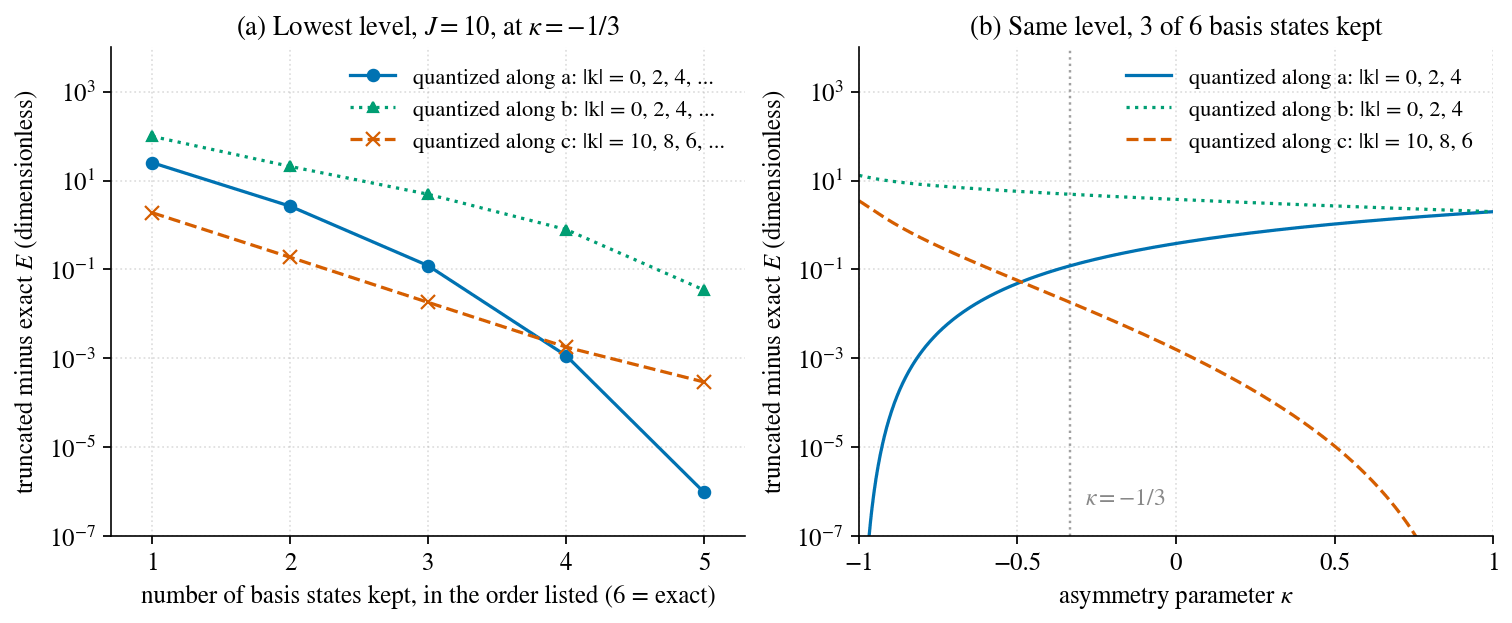

Rigid asymmetric rotor, $J=10$, lowest eigenvalue $E$ of $h=J_a^2+\kappa J_b^2-J_c^2$ (angular momenta in units of $\hbar$). The block has six states: $k=0$ and the even combinations of $\pm k$ for $|k|=2,\dots,10$. Diagonalized whole, it gives the same $E$ for any quantization axis. Only truncation makes the axis matter.

In (a), orange starts more than a decade below blue. That fits: the lowest level is mostly rotation about c, so $|k_c|=10$ alone is a good start. But follow both to the right. Blue steepens, passes under orange, and at five states is lower by about two and a half decades. Does the c-basis eigenvector have a much fatter tail?

Test on the last omitted state. To second order, leaving it out costs

$$\delta \approx w\,\frac{V^2}{d-E},$$

with $w$ the weight of the last kept state in the truncated eigenvector, $V$ its coupling to the omitted one, and $d$ the omitted diagonal element.

First $E$: the $|k_c|=10$ diagonal element is $-96.7$. Subtracting the height of the first orange marker gives $E\approx-98.6$.

- **Along a**, $|k|=10$ is missing: $V^2=21.1$, $d=93.3$, so $V^2/(d-E)\approx0.11$.
- **Along c**, $k=0$ is missing: $V^2=2640$, $d=36.7$, so $V^2/(d-E)\approx19.5$.

The ratio is about 180, already most of the gap between the last two markers. Dividing the marker heights by these factors leaves $w\approx9\times10^{-6}$ along a and $1.5\times10^{-5}$ along c. The second is rougher, since $V\approx51$ is not small against $d-E\approx135$. Still, just before the cut the two vectors are almost equally thin.

They part at the omitted state. Its weight is roughly $\delta/(d-E)$: $5\times10^{-9}$ along a, $2\times10^{-6}$ along c. So yes, the c tail is fatter, by a factor of some 400, and nearly all of that arises in the last link, through $V^2$.

The reason is the order of filling. The ladder elements of $J_\pm^2$ are largest around $k=0$ and shrink towards $|k|=J$. Counting up along a leaves the weakest link for last; counting down along c leaves the strongest, with another $\sqrt2$ in $V$ from symmetrization. So a compact leading state and fast final convergence are separate properties of a basis.

Consequence for the settings: the best axis depends on $\kappa$ *and* on the number of states kept. With three states, (b) shows c taking over from a at the blue–orange crossing, left of the grey line. With four, a still wins on the grey line, by the small margin visible in (a). At $\kappa=1$ a single c state is exact, so the four-state crossover has to lie to the right of that line.

For a truncated code: choose the cutoff first, then the axis.